# Finger-flame acceleration from the closed end of a duct

A flame lit on the axis at the closed end of a duct turns fresh gas into burnt gas that needs more room. The side wall and the closed end are impermeable, so the extra volume leaves along the axis and carries the front of the flame with it. The flame stretches into a finger, the longer finger produces more volume, and the tip speeds up. This page solves that feedback in closed form with one flow mode and two coordinates, and evaluates it for a model ammonia–air mixture in a ventilation duct.

## The general statement

Let $R$ be the radius of the tube and $S_L$ the laminar burning velocity. Let $s=\rho_u/\rho_b$ be the ratio of the fresh-gas density to the burnt-gas density, and define

$$b=\sqrt{s(s-1)}.$$

The **tip** is the point where the flame crosses the axis, at a distance $z_t$ from the closed end. The **skirt** is the side of the flame, and it meets the closed end at the radius $r_f$. Under the premises listed below, the tip is at

$$z_t(t)=\frac{Rs}{2b}\,\sinh\frac{2bS_Lt}{R} \tag{1}$$

from ignition until the skirt reaches the side wall, which happens at

$$t_w=\frac{R}{2bS_L}\,\ln\frac{s+b}{s-b}. \tag{2}$$

We first obtain (1) and (2) for a cylindrical flame, and then show that a rounded flame obeys the same two equations of motion.

## Premises and conventions

We use cylindrical coordinates $(r,z)$, with the closed end at $z=0$ and $z$ increasing towards the open end. The gas velocity $\mathbf u=(u_r,u_z)$ is measured in the frame of the tube. The subscripts $u$ and $b$ mark unburnt (fresh) and burnt gas.

1. **Tube.** The tube is straight, rigid and longer than $sR$, and its far end is open. Its walls are smooth: the gas slips along them, and neither mass nor heat passes through them.
2. **Gases.** Each gas has a uniform, constant density, and $s>1$. There is no gravity. The flow is axisymmetric and has no swirl.
3. **Flame.** The flame is a surface of zero thickness. Each element moves along its normal at the same constant speed $S_L$ relative to the fresh gas just ahead of it.
4. **Ignition.** At $t=0$ the gas is at rest and the flame is a point at $r=z=0$.
5. **Flow mode.** In the burnt gas the axial velocity is $u_z=a(t)\,z$. In the fresh gas next to the closed end it has the same form to first order in $z$, with the same strain rate $a(t)$. This form is prescribed and takes the place of the momentum balance, so the model is kinematic.

The mode of premise 5 vanishes at $z=0$, as the closed end requires. Its amplitude $a(t)$ is an unknown that mass conservation will fix.

## Balances for a flame of any shape

Let $\mathbf n$ be the unit normal of the flame, pointing from burnt to fresh gas, and let $w$ be the speed of the flame along $\mathbf n$ in the frame of the tube. Premise 3 says that $w-\mathbf u_u\cdot\mathbf n=S_L$. The mass flux that enters the flame, $\rho_uS_L$, equals the flux that leaves it, $\rho_b(w-\mathbf u_b\cdot\mathbf n)$. Hence

$$w=\mathbf u_u\cdot\mathbf n+S_L=\mathbf u_b\cdot\mathbf n+sS_L. \tag{3}$$

The flame thus moves at $S_L$ relative to the fresh gas and at $sS_L$ relative to the burnt gas. Subtracting the two forms gives the jump of the normal velocity:

$$(\mathbf u_u-\mathbf u_b)\cdot\mathbf n=(s-1)S_L. \tag{4}$$

Each unit of flame area is therefore a source of volume with strength $(s-1)S_L$.

Now let $A$ be the area of the flame and $V$ the volume of burnt gas. Burnt mass is made at the rate $\rho_uS_LA$ and stored at the density $\rho_b$. The fresh gas between the flame and a fixed cross-section ahead of it loses the volume $S_LA$ per unit time by burning and the volume $Q$ per unit time by outflow, and these losses add up to $dV/dt$. So

$$\frac{dV}{dt}=sS_LA,\qquad Q=(s-1)S_LA. \tag{5}$$

The balances (5) use neither a flame shape nor the flow mode, so they can serve as a check on the model.

## The smallest model: one mode, two coordinates

Take the burnt gas to fill a cylinder of radius $r_f(t)$ and length $z_t(t)$ that stands on the closed end. Its side is the skirt, and its flat lid carries the tip. Skirt and lid each move along their own normal according to (3), and we let them meet at a sharp rim. We apply the mode $u_z=az$ to the whole slab $0\le z\le z_t$, including the ring of fresh gas between skirt and wall. The fresh gas beyond the slab takes up the flow that leaves it, and its velocity field is not otherwise specified.

### The radial flow

At constant density the continuity equation in either gas reads

$$\frac1r\frac{\partial(ru_r)}{\partial r}+a=0,$$

with the solution $u_r=-ar/2+C/r$. In the burnt gas the velocity is finite on the axis, so $C=0$. In the fresh gas it vanishes at $r=R$, so $C=aR^2/2$. The two radial velocities are

$$u_{r,b}=-\frac{ar}{2},\qquad u_{r,u}=\frac{a\,(R^2-r^2)}{2r}. \tag{6}$$

For $a>0$ the burnt gas moves towards the axis while it is stretched lengthwise, and the fresh gas moves towards the wall. Neither radial velocity depends on $z$, so the skirt stays cylindrical. The axial velocity does not depend on $r$, so the lid stays flat. The two coordinates $r_f$ and $z_t$ therefore describe the flame for as long as the ring of fresh gas exists.

### The strain rate

On the skirt the normal is radial. By (6) the radial velocity jumps there by $aR^2/(2r_f)$, and (4) sets this jump equal to $(s-1)S_L$. This gives

$$a=\frac{2(s-1)S_L\,r_f}{R^2}. \tag{7}$$

The amplitude of the mode is thus tied to the skirt radius. It starts from zero and grows as the skirt widens.

### The equations of motion

Apply the burnt-gas form of (3) to the skirt and to the lid:

$$\frac{dr_f}{dt}=sS_L-\frac{a\,r_f}{2},\qquad \frac{dz_t}{dt}=sS_L+a\,z_t. \tag{8}$$

The strain slows the skirt and speeds up the tip. The term $az_t$ is the feedback: the speed at which the gas carries the lid is proportional to the length of the skirt behind it.

Introduce the scaled radius $x=r_f/R$, the scaled length $y=z_t/R$ and the scaled time $\tau=S_Lt/R$. With (7), the equations (8) become

$$\frac{dx}{d\tau}=s-(s-1)x^2,\qquad \frac{dy}{d\tau}=s+2(s-1)\,xy, \tag{9}$$

with $x(0)=y(0)=0$. The radius and the burning velocity have dropped out, and $s$ is the one remaining parameter.

## Solution in closed form

### The skirt

The first equation of (9) does not contain $y$, and it separates. Since $(s-1)/s=b^2/s^2$,

$$\tau=\int_0^x\frac{dx'}{s-(s-1)x'^2}=\frac1b\,\operatorname{artanh}\frac{bx}{s},$$

and inversion gives

$$x=\frac sb\,\tanh b\tau. \tag{10}$$

Because $s>b$, the limit $s/b$ of this function exceeds 1, and the skirt reaches the wall in a finite time. Setting $x=1$ and using $\operatorname{artanh}p=\tfrac12\ln[(1+p)/(1-p)]$ gives

$$\tau_w=\frac{1}{2b}\,\ln\frac{s+b}{s-b}.$$

Multiplied by $R/S_L$, this is the wall time (2).

### The tip

The second equation of (9) is linear in $y$. By (10) its coefficient is $2(s-1)x=2b\tanh b\tau$, whose integral from 0 to $\tau$ is $\ln\cosh^2b\tau$. The integrating factor is therefore $1/\cosh^2b\tau$, and

$$\frac{d}{d\tau}\left(\frac{y}{\cosh^2b\tau}\right)=\frac{s}{\cosh^2b\tau}.$$

Integrating from $y(0)=0$ gives

$$y=\frac sb\,\tanh b\tau\,\cosh^2b\tau=\frac{s}{2b}\,\sinh 2b\tau. \tag{11}$$

Multiplied by $R$, this is the tip position (1). Comparison with (10) shows that the ratio of length to radius is $y/x=\cosh^2b\tau$, which starts at 1 and rises steadily.

With the growth rate $\sigma=2bS_L/R$, the tip speed is

$$v_t=\frac{dz_t}{dt}=sS_L\cosh\sigma t=\sqrt{(sS_L)^2+(\sigma z_t)^2}. \tag{12}$$

The last form follows from $\cosh^2\sigma t=1+\sinh^2\sigma t$ and gives the speed as a function of position.

### Early and late times

Expanding (10) and (11) for small $b\tau$ gives

$$x=s\tau-\tfrac13sb^2\tau^3+\dots,\qquad y=s\tau+\tfrac23sb^2\tau^3+\dots$$

The flame first grows at the speed $sS_L$ in both directions, and the effect of the wall enters at third order in time. For later times we write (1) as

$$z_t=\frac{Rs}{4b}\,e^{\sigma t}\left(1-e^{-2\sigma t}\right). \tag{13}$$

The bracket tends to 1 as $\sigma t$ grows, so the tip approaches exponential growth at the rate $\sigma$. At $t_w$ the bracket falls short of 1 by $[(s-b)/(s+b)]^2$.

### The state at wall contact

At contact $\tanh b\tau_w=b/s$. It follows that $\cosh^2b\tau_w=s$ and $\sinh^2b\tau_w=s-1$, and hence that $\sinh2b\tau_w=2b$ and $\cosh2b\tau_w=2s-1$. Equations (1) and (12) then give

$$z_t(t_w)=sR,\qquad v_t(t_w)=s(2s-1)S_L. \tag{14}$$

The finger is $s$ tube radii long when the skirt touches the wall, whatever the burning velocity. Its tip has by then accelerated by the factor $2s-1$. Over the same interval the skirt has slowed from $sS_L$ to $S_L$, in agreement with (3), since the fresh gas at the wall has no radial velocity.

## Numbers for a ventilation duct

Take a duct of diameter 200 mm, so that $R$ = 100 mm. It is filled with a model mixture that stands for ammonia in air, with an assumed burning velocity $S_L$ = 0.07 m/s and an assumed density ratio $s$ = 7. By premise 4 the ventilation flow is off at ignition. All numbers below are results of this model with these assumed parameters.

The constant $b$ is 6.48, and the scaled wall time is $\tau_w$ = 0.251. The time unit $R/S_L$ is 1.43 s, so the skirt reaches the wall after $t_w$ = 359 ms. The growth rate $\sigma$ is 9.07 s⁻¹, which corresponds to an e-folding time of 110 ms.

The table evaluates (10), (11) and (12) at equal steps of time. Its last column is the mean velocity $U=Q/(\pi R^2)$ of the fresh gas ahead of the flame, from (5) with the area $A=2\pi r_fz_t+\pi r_f^2$ of the cylinder.

| $t/t_w$ | $t$ (ms) | $r_f$ (mm) | $z_t$ (mm) | $v_t$ (m/s) | $U$ (m/s) |
|---|---|---|---|---|---|
| 0 | 0 | 0 | 0 | 0.490 | 0 |
| 1/4 | 89.7 | 41.7 | 49.0 | 0.662 | 0.245 |
| 1/2 | 179 | 72.6 | 132 | 1.30 | 1.03 |
| 3/4 | 269 | 90.7 | 308 | 2.84 | 2.69 |
| 1 | 359 | 100 | 700 | 6.37 | 6.30 |

The skirt covers more than half of the radius in the first half of the time, whereas the tip covers more than half of its path in the last quarter. At contact the tip moves at 13 times its initial speed and at 91 times the burning velocity. The bracket in (13) then differs from 1 by 0.148 %. Since $S_L$ is constant throughout, the whole gain in speed comes from the gas flow that the flame drives.

### Time left after detection

Suppose that a detector at $z_d$ = 250 mm responds when the tip passes it. Inverting (1) gives the time of detection,

$$t_d=\frac1\sigma\,\operatorname{arsinh}\frac{2bz_d}{sR},$$

which is 247 ms. By (12) the tip then moves at 2.32 m/s. It reaches the station $z=sR$ = 700 mm after a further 112 ms, so a barrier at that station has to close within this interval to be shut before the tip arrives. Extrapolating at the speed found at the detector would give 194 ms, which overstates the available time by a factor of 1.73.

### Dependence on the parameters

Since (9) contains neither $R$ nor $S_L$, times scale as $R/S_L$, lengths as $R$ and speeds as $S_L$. Doubling the burning velocity halves the wall time and leaves the contact length unchanged. Doubling the diameter doubles both and leaves the contact speed unchanged.

The density ratio enters the integral for $\tau_w$ through the denominator $s(1-x^2)+x^2$, which grows with $s$ for $x<1$. A larger $s$ therefore shortens the wall time. The next table shows this for two further assumed density ratios, at the same $R$ and $S_L$.

| $s$ | $t_w$ (ms) | $z_t(t_w)$ (mm) | $v_t(t_w)$ (m/s) |
|---|---|---|---|
| 5 | 461 | 500 | 3.15 |
| 7 | 359 | 700 | 6.37 |
| 9 | 297 | 900 | 10.7 |

## Comparison with the general statement

### The cylinder obeys the general balances

The cylinder has the volume $V=\pi R^3x^2y$ and the flame area $A=\pi R^2(2xy+x^2)$. Differentiating with (9) gives

$$\frac{d(x^2y)}{d\tau}=2xy\left[s-(s-1)x^2\right]+x^2\left[s+2(s-1)xy\right]=s\,(2xy+x^2).$$

The strain terms cancel, and what remains is $dV/dt=sS_LA$, the first balance in (5).

For the second balance, consider the flow through the plane just behind the lid. By (7) it is $\pi R^2az_t=(s-1)S_L\,2\pi r_fz_t$, which is the volume released by the skirt. By (4) the lid adds $(s-1)S_L\,\pi r_f^2$. The sum is $(s-1)S_LA$, as (5) requires.

At contact the area is $A=(2s+1)\pi R^2$, so the fresh gas ahead moves at $U=(s-1)(2s+1)S_L$. The lid now spans the duct, and by (3) it must move at $U+S_L$. This sum equals $s(2s-1)S_L$, which confirms the tip speed in (14) from the volume balance.

The burnt volume at contact is $s\pi R^3$, or 0.0220 m³ in our duct. It was made from the fresh volume $\pi R^3$ = 0.00314 m³, the content of a piece of duct one radius long. The difference, 0.0188 m³, has been pushed out of the open end.

### A rounded flame has the same tip and skirt

Now let the flame be any smooth surface of revolution that meets the closed end at a right angle and satisfies premises 1 to 5. On the plane $z=0$, premise 5 gives $\partial u_z/\partial z=a$ in both gases, so the radial velocities there are again (6). The normal at the foot of the skirt is radial. The jump condition therefore gives (7), and (3) gives the first equation of (8).

At the tip, smoothness and axial symmetry make the normal point along the axis. The burnt gas just behind the tip moves at $az_t$, so (3) gives the second equation of (8). The shape between foot and tip has entered neither step. The rounded flame thus obeys (9) with the same initial values, and (1), (2) and (14) hold for it as they do for the cylinder.

Area and volume do depend on the shape. At $z_t=r_f$ a hemisphere has the area $2\pi r_f^2$ and the volume $\tfrac23\pi r_f^3$, and the cylinder has 3/2 times as much of each. The values of $A$, $V$ and $U$ on this page accordingly belong to the cylinder, while $r_f$, $z_t$, $v_t$ and $t_w$ are shared by all these shapes.

### What each ingredient contributes

If the strain term is dropped from the tip equation, then $y=s\tau$ and the tip does not accelerate. If the term is kept but the skirt coordinate is frozen at $x=1$, the tip equation has a constant coefficient and gives exponential growth at the rate $2(s-1)S_L/R$, with no equation left to fix a wall time. Because $0\le x\le1$ in the full model, these two reductions bound its solution:

$$s\tau\le y\le\frac{s}{2(s-1)}\left(e^{2(s-1)\tau}-1\right).$$

At $t_w$ the bounds put the tip between 176 mm and 1130 mm, and the two-coordinate model puts it at 700 mm. The flow mode supplies the acceleration. The moving skirt makes the strain rate rise from zero, which produces the hyperbolic sine in (1), and its arrival at the wall sets the time (2).

The plot below shows the tip position (1), its two bounds and the skirt radius from ignition to wall contact, for $R$ = 100 mm, $S_L$ = 0.07 m/s and $s$ = 7. Tip and skirt both start along the strain-free line $sS_Lt$, after which the skirt slows and the tip accelerates to reach $sR$ = 700 mm at $t_w$ = 359 ms. With the skirt frozen at the wall, the strain acts at full strength from the start, and the tip runs ahead of the full solution throughout.

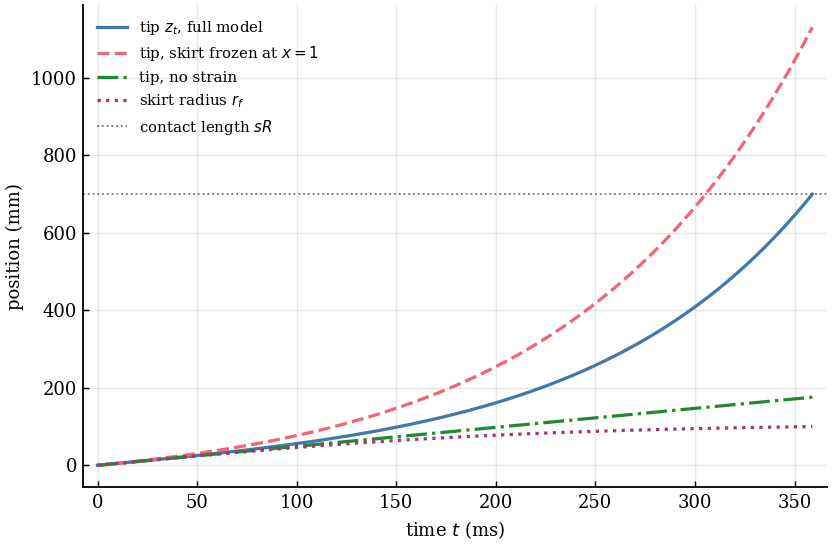

## Range of validity

Equations (1) and (2) rest on premises 1 to 5 and hold for $0\le t\le t_w$. At $t_w$ the foot of the skirt reaches the wall. No fresh gas is left there for the jump condition that fixed the strain rate in (7), and the solution ends with the tip at $z_t=sR$.